# Why does the number of supermirror layers grow as $m^4$?

**Question.** I am laying out a Co/Ti polarising supermirror on a Gd underlayer. Why should extending the reflection to $m$ times a reference critical wave-vector transfer take a number of bilayers proportional to $m^4$? I would like to get the law, with its prefactor, in two independent ways, and to know what each assumes. And does the roughness factor $\exp(-Q^2\sigma^2)$ multiply the reflectivity?

**Answer.**

## Conventions

A neutron of wavelength $\lambda$ at grazing angle $\alpha$ has wave-vector transfer $Q=4\pi\sin\alpha/\lambda$. Along the depth $z$, each spin state obeys

$$\psi''+\left[\frac{Q^2}{4}-4\pi\rho(z)\right]\psi=0, \tag{1}$$

where $\rho$ is the scattering-length density: number density times coherent scattering length, plus or minus a magnetic term. Take $\rho$ real.

The stack has $N$ bilayers, whose period $d$ changes with depth. Each consists of two equally thick layers with densities $\bar\rho\pm\Delta\rho/2$, where $\Delta\rho>0$. Define

$$q^2=Q^2-16\pi\bar\rho,\qquad Q_\Delta^2=16\pi\Delta\rho,\qquad Q_c^2=16\pi\rho_{\rm ref},\qquad m=\frac{Q}{Q_c}.$$

Here $q$ is the transfer corrected for refraction, and $\rho_{\rm ref}$ is the reference density that defines $m$. The reflectivity $R$ is expressed through the exponent

$$L=-\ln(1-R).$$

The underlayer is idealised as absorbing without reflecting, so no wave returns from behind the stack. Reflection at the step from vacuum to the mean density is left out.

## Route 1: discrete interfaces and a sum rule

**One interface.** In the two layers the transfers are $q_\pm=(q^2\pm Q_\Delta^2/2)^{1/2}$. Continuity of $\psi$ and $\psi'$ gives the Fresnel amplitude

$$r=\frac{q_+-q_-}{q_++q_-}=\frac{Q_\Delta^2}{(q_++q_-)^2}\simeq\frac{Q_\Delta^2}{4q^2}=\frac{4\pi\Delta\rho}{q^2}, \tag{2}$$

where the last forms take $r\ll1$. Successive interfaces have amplitudes $r_j=(-1)^jr$.

**One periodic block.** Take $n$ identical bilayers. To leading order in $r$, a round trip through either layer adds the phase $\theta=qd/2$. The first Bragg order is $\theta=\pi$, or $q=2\pi/d$. Hold $r$ at its value there and put $w=e^{i\theta}$. Adding one interface in front of a stack of reflection amplitude $S_j$, and summing the multiple reflections, gives

$$S_{j+1}=\frac{r_j+wS_j}{1+r_jwS_j},\qquad S_0=0. \tag{3}$$

At $w=-1$ this is the addition rule of the hyperbolic tangent, so

$$R=\tanh^2(2n\,\operatorname{artanh}r).$$

Strong reflection therefore takes $n\sim1/(2r)=2q^2/Q_\Delta^2$ bilayers, which grows as $m^2$ at large $m$.

For general $\theta$, the map (3) is represented by the matrix of unit determinant

$$M(r_j)=\frac{1}{\sqrt{1-r^2}}\begin{pmatrix}e^{i\theta/2}&r_je^{-i\theta/2}\\ r_je^{i\theta/2}&e^{-i\theta/2}\end{pmatrix}.$$

The bilayer matrix $P=M(-r)M(r)$ has

$$\tfrac12\operatorname{tr}P\equiv\cos K=\frac{\cos\theta-r^2}{1-r^2},\qquad |P_{12}|=\frac{2r|\sin(\theta/2)|}{1-r^2}.$$

The Cayley–Hamilton theorem gives $(P^n)_{12}=P_{12}\sin nK/\sin K$. Since $R/(1-R)=|(P^n)_{12}|^2$,

$$\frac{R}{1-R}=\frac{r^2\sin^2nK}{\cos^2(\theta/2)-r^2}. \tag{4}$$

The stop band, where $K$ is complex, is $|\cos(\theta/2)|<r$. Its full relative width is

$$\frac{\delta q}{q}=\frac4\pi\arcsin r\simeq\frac{Q_\Delta^2}{\pi q^2},$$

which falls as $m^{-2}$. Placing such bands side by side takes $dN/dq\sim n/\delta q\propto q^3$ bilayers per unit of $q$.

**The prefactor.** For $|w|=1$, equation (3) implies

$$1-|S_{j+1}|^2=\frac{(1-r^2)(1-|S_j|^2)}{|1+r_jwS_j|^2}.$$

By induction on (3), $S_j(w)$ is analytic and has modulus below one throughout $|w|\le1$. Hence $\ln(1+r_jwS_j)$ is analytic there. It vanishes at $w=0$, so by the mean-value theorem its average over $\theta$ is zero. Each of the $2n$ interfaces then adds the same amount to the average of $L$:

$$\frac1{2\pi}\int_0^{2\pi}L\,d\theta=-2n\ln(1-r^2)\simeq2nr^2. \tag{5}$$

This integral grows with $n$, whereas (4) bounds $L$ outside the stop band independently of $n$. For $n\gg1$ and $r\ll1$ the weight is therefore concentrated near $\theta=\pi$. With $dq=(q/\pi)\,d\theta$ at the Bragg position, one block supplies

$$\int L\,dq=4nr^2q.$$

**Many blocks.** Two blocks with transmissions $T_1,T_2$ and facing reflection amplitudes $S,S'$ transmit $T_1T_2/|1-SS'e^{i\chi}|^2$, where $\chi$ is the round-trip phase between them. Take $\chi$ uniformly distributed. The logarithm of the denominator again averages to zero, so the mean exponents add.

The $dN$ bilayers whose Bragg positions lie in an interval $dq$ thus supply $L\,dq=4r^2q\,dN$. Inserting (2),

$$\boxed{\frac{dN}{dq}=\frac{4Lq^3}{Q_\Delta^4}} \tag{6}$$

## Route 2: coupled waves in a graded profile

Describe the stack by a phase $\varphi(z)$ that advances by $2\pi$ per bilayer, with local wave number $G=\varphi'=2\pi/d$. The square profile has the Fourier series

$$\rho=\bar\rho+\frac{2\Delta\rho}{\pi}\left(\cos\varphi-\tfrac13\cos3\varphi+\dots\right).$$

Keeping the first harmonic turns (1) into

$$\psi''+\left[\frac{q^2}{4}-8\Delta\rho\cos\varphi\right]\psi=0.$$

Write $\psi=Ae^{iqz/2}+Be^{-iqz/2}$ with slowly varying $A$ and $B$. Dropping their second derivatives and the non-resonant terms leaves

$$A'=-i\kappa e^{i\Phi}B,\qquad B'=i\kappa e^{-i\Phi}A,\qquad \kappa=\frac{4\Delta\rho}{q}=\frac{Q_\Delta^2}{4\pi q},$$

with $\Phi=\varphi-qz$. These equations conserve the flux $|A|^2-|B|^2$.

Put $z=0$ at the depth where $G=q$, and take the grading linear there, so that $\Phi'=\gamma z$ with $\gamma=dG/dz$. Eliminating $B$ gives

$$A''-i\gamma zA'-\kappa^2A=0.$$

Reversing the sign of $\gamma$ conjugates this equation and leaves the moduli unchanged, so take $\gamma>0$. With $x=e^{i\pi/4}\sqrt{\gamma/2}\,z$ and $\nu=\kappa^2/\gamma$, it becomes Hermite's equation of order $i\nu$:

$$\frac{d^2A}{dx^2}-2x\frac{dA}{dx}+2i\nu A=0.$$

No wave returns from behind, so $B$, and with it $A'$, must vanish as $z\to+\infty$. This selects the Hermite function $A=H_{i\nu}(x)$, whose asymptotic form is $(2x)^{i\nu}$.

- Behind the resonance, $\arg x=\pi/4$, so $|A|\to e^{-\pi\nu/4}$.
- In front of it, $\arg x=-3\pi/4$. On this ray the expansion has a second term, proportional to $e^{x^2}x^{-i\nu-1}$, which carries the reflected wave. Its contribution to $A$ decays as $1/|z|$, so $|A|\to e^{3\pi\nu/4}$.

The transmission is the squared ratio of these moduli, $1-R=e^{-2\pi\nu}$. For either direction of grading,

$$L=\frac{2\pi\kappa^2}{|\gamma|}. \tag{7}$$

A depth interval $dz$ holds $G\,dz/2\pi$ bilayers and shifts the resonance by $|\gamma|\,dz$. Therefore

$$\frac{dN}{dq}=\frac{q}{2\pi|\gamma|}=\frac{qL}{4\pi^2\kappa^2}=\frac{4Lq^3}{Q_\Delta^4},$$

which is (6), prefactor included.

## The fourth-power law

For constant $R$ between $q_1$ and $q$, integrating (6) gives $N=L(q^4-q_1^4)/Q_\Delta^4$. With $\beta=\bar\rho/\rho_{\rm ref}$ we have $q^2=Q_c^2(m^2-\beta)$, so

$$N=L\left(\frac{\rho_{\rm ref}}{\Delta\rho}\right)^2\left[(m^2-\beta)^2-(m_1^2-\beta)^2\right]. \tag{8}$$

For $m^2\gg|\beta|$ and $m\gg m_1$,

$$N\simeq-\ln(1-R)\left(\frac{\rho_{\rm ref}}{\Delta\rho}\right)^2m^4,\qquad \frac{dN}{dm}\propto m^3.$$

The number of single layers is $2N$. Counted from the thick end, bilayer $j$ has the period $d_j=2\pi\,(q_1^4+jQ_\Delta^4/L)^{-1/4}$.

## What each route assumes

**Both** use equation (1) without absorption, diffuse scattering or spin flip in the stack. They take sharp interfaces, equal layer thicknesses and an underlayer that returns nothing, and they count the first Bragg order. Both need $r\ll1$, which is also the condition for slow envelopes because $\kappa/q=r/\pi$. The lower limit $m_1$ must satisfy it too. Neither needs $R$ to be small, since both sum the multiple reflections.

**Route 1** divides the stack into periodic blocks with $n\gg1$, holds $r$ fixed across each peak, and averages over the phases between blocks. It needs no smooth grading and no particular order of the blocks. Its $L$ is the mean of $-\ln(1-R)$ over those phases and over a window of $q$ that contains many peaks but is narrow compared with $q$.

**Route 2** takes no average and gives $R$ at a single $q$. In exchange it needs a smooth, monotonic grading that is linear across the resonance zone, $|G-q|\lesssim\max(\kappa,\sqrt{|\gamma|})$. By (7), this zone is narrow compared with $q$ when $r\ll1$ and $r\ll\sqrt L$. The zone must also lie well inside the stack, so that the asymptotic forms apply.

## Roughness

Model roughness by convolving the profile with a Gaussian of standard deviation $\sigma$. This multiplies the Fourier component at $q$ by $e^{-q^2\sigma^2/2}$. That factor enters $\kappa$ directly, and it enters $r$ because a weak interface reflects in proportion to the Fourier transform of $d\rho/dz$.

In both routes, then, $e^{-q^2\sigma^2}$ multiplies the **exponent** $L$. A stack graded to give $R_0$ with sharp interfaces reflects

$$R=1-(1-R_0)^{\exp(-q^2\sigma^2)}. \tag{9}$$

This reduces to $R_0e^{-Q^2\sigma^2}$ when $R_0\ll1$ and $q\simeq Q$. To restore $R_0$, multiply (6) by $e^{q^2\sigma^2}$ and integrate, with $L=-\ln(1-R_0)$:

$$N_\sigma=\frac{2L}{Q_\Delta^4\sigma^4}\Big[(u-1)e^u\Big]_{u=q_1^2\sigma^2}^{u=q^2\sigma^2}. \tag{10}$$

At fixed $\sigma$ this grows faster than the fourth power.

## A model polariser

Take a magnetic layer and a spacer on the ideal absorber, in the roles of your Co, Ti and Gd. The following parameters are assumed, and the results belong to this model:

- magnetic layer: nuclear density 2.5 × 10⁻⁴ nm⁻², with a magnetic term of ±4 × 10⁻⁴ nm⁻² for the two spin states;
- spacer: -2 × 10⁻⁴ nm⁻²;
- reference density: 10⁻³ nm⁻², giving $Q_c$ = 0.224 nm⁻¹;
- roughness: $\sigma$ = 0.5 nm.

Design for $R_0$ = 0.95 in the plus state, starting at $m_1=2$, where $r$ = 0.0563. The last column applies (9) to a stack graded for sharp interfaces that extends beyond the listed $m$.

| $m$ | Period (nm) | $N$ from (8) | $N_\sigma$ from (10) | $R$ from (9) |
|---|---|---|---|---|
| 3 | 9.46 | 260 | 283 | 0.932 |
| 4 | 7.06 | 973 | 1120 | 0.914 |
| 5 | 5.63 | 2490 | 3080 | 0.889 |

The minus state sees the same sequence of periods with a different contrast. For sharp interfaces, and where the $q$ of both states lies inside the designed range, (6) gives

$$L_-=L_+\left(\frac{\Delta\rho_-}{\Delta\rho_+}\right)^2.$$

The model's contrast ratio of 0.0588 yields $R_-$ = 0.0103 and a polarisation $(R_+-R_-)/(R_++R_-)$ of 0.979. The plus-state contrast thus fixes the number of bilayers, and the contrast left in the minus state fixes the polarisation at that reflectivity.

The sharp-interface count (8) approaches the straight line of the $m^4$ law from below, on logarithmic axes, as $m$ moves away from $m_1$. The curves show the bilayers needed in the model's plus state for $R_0$ = 0.95, starting at $m_1$ = 2. With a roughness of $\sigma$ = 0.5 nm, the count (10) crosses that line and keeps growing faster than the fourth power.

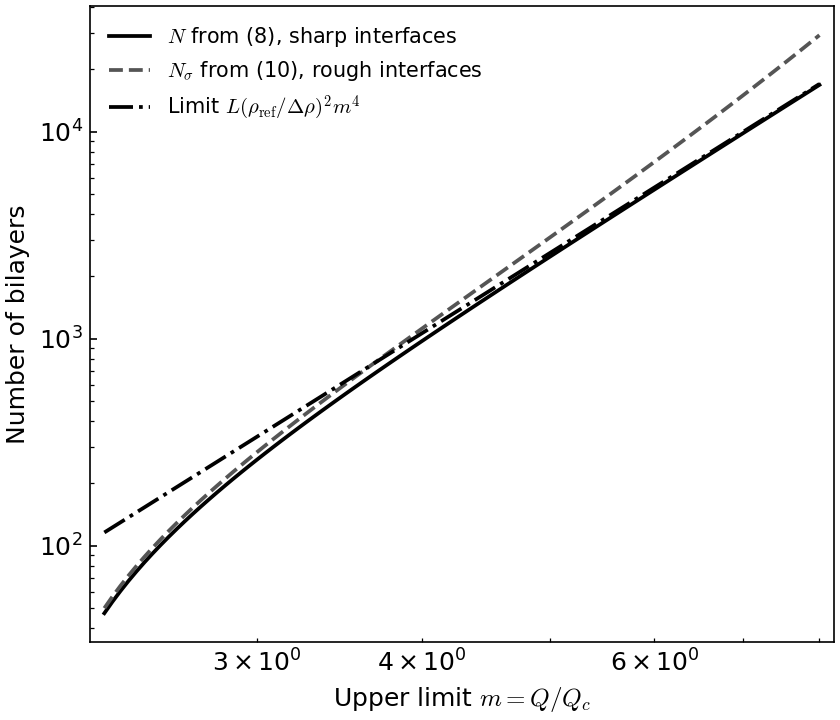

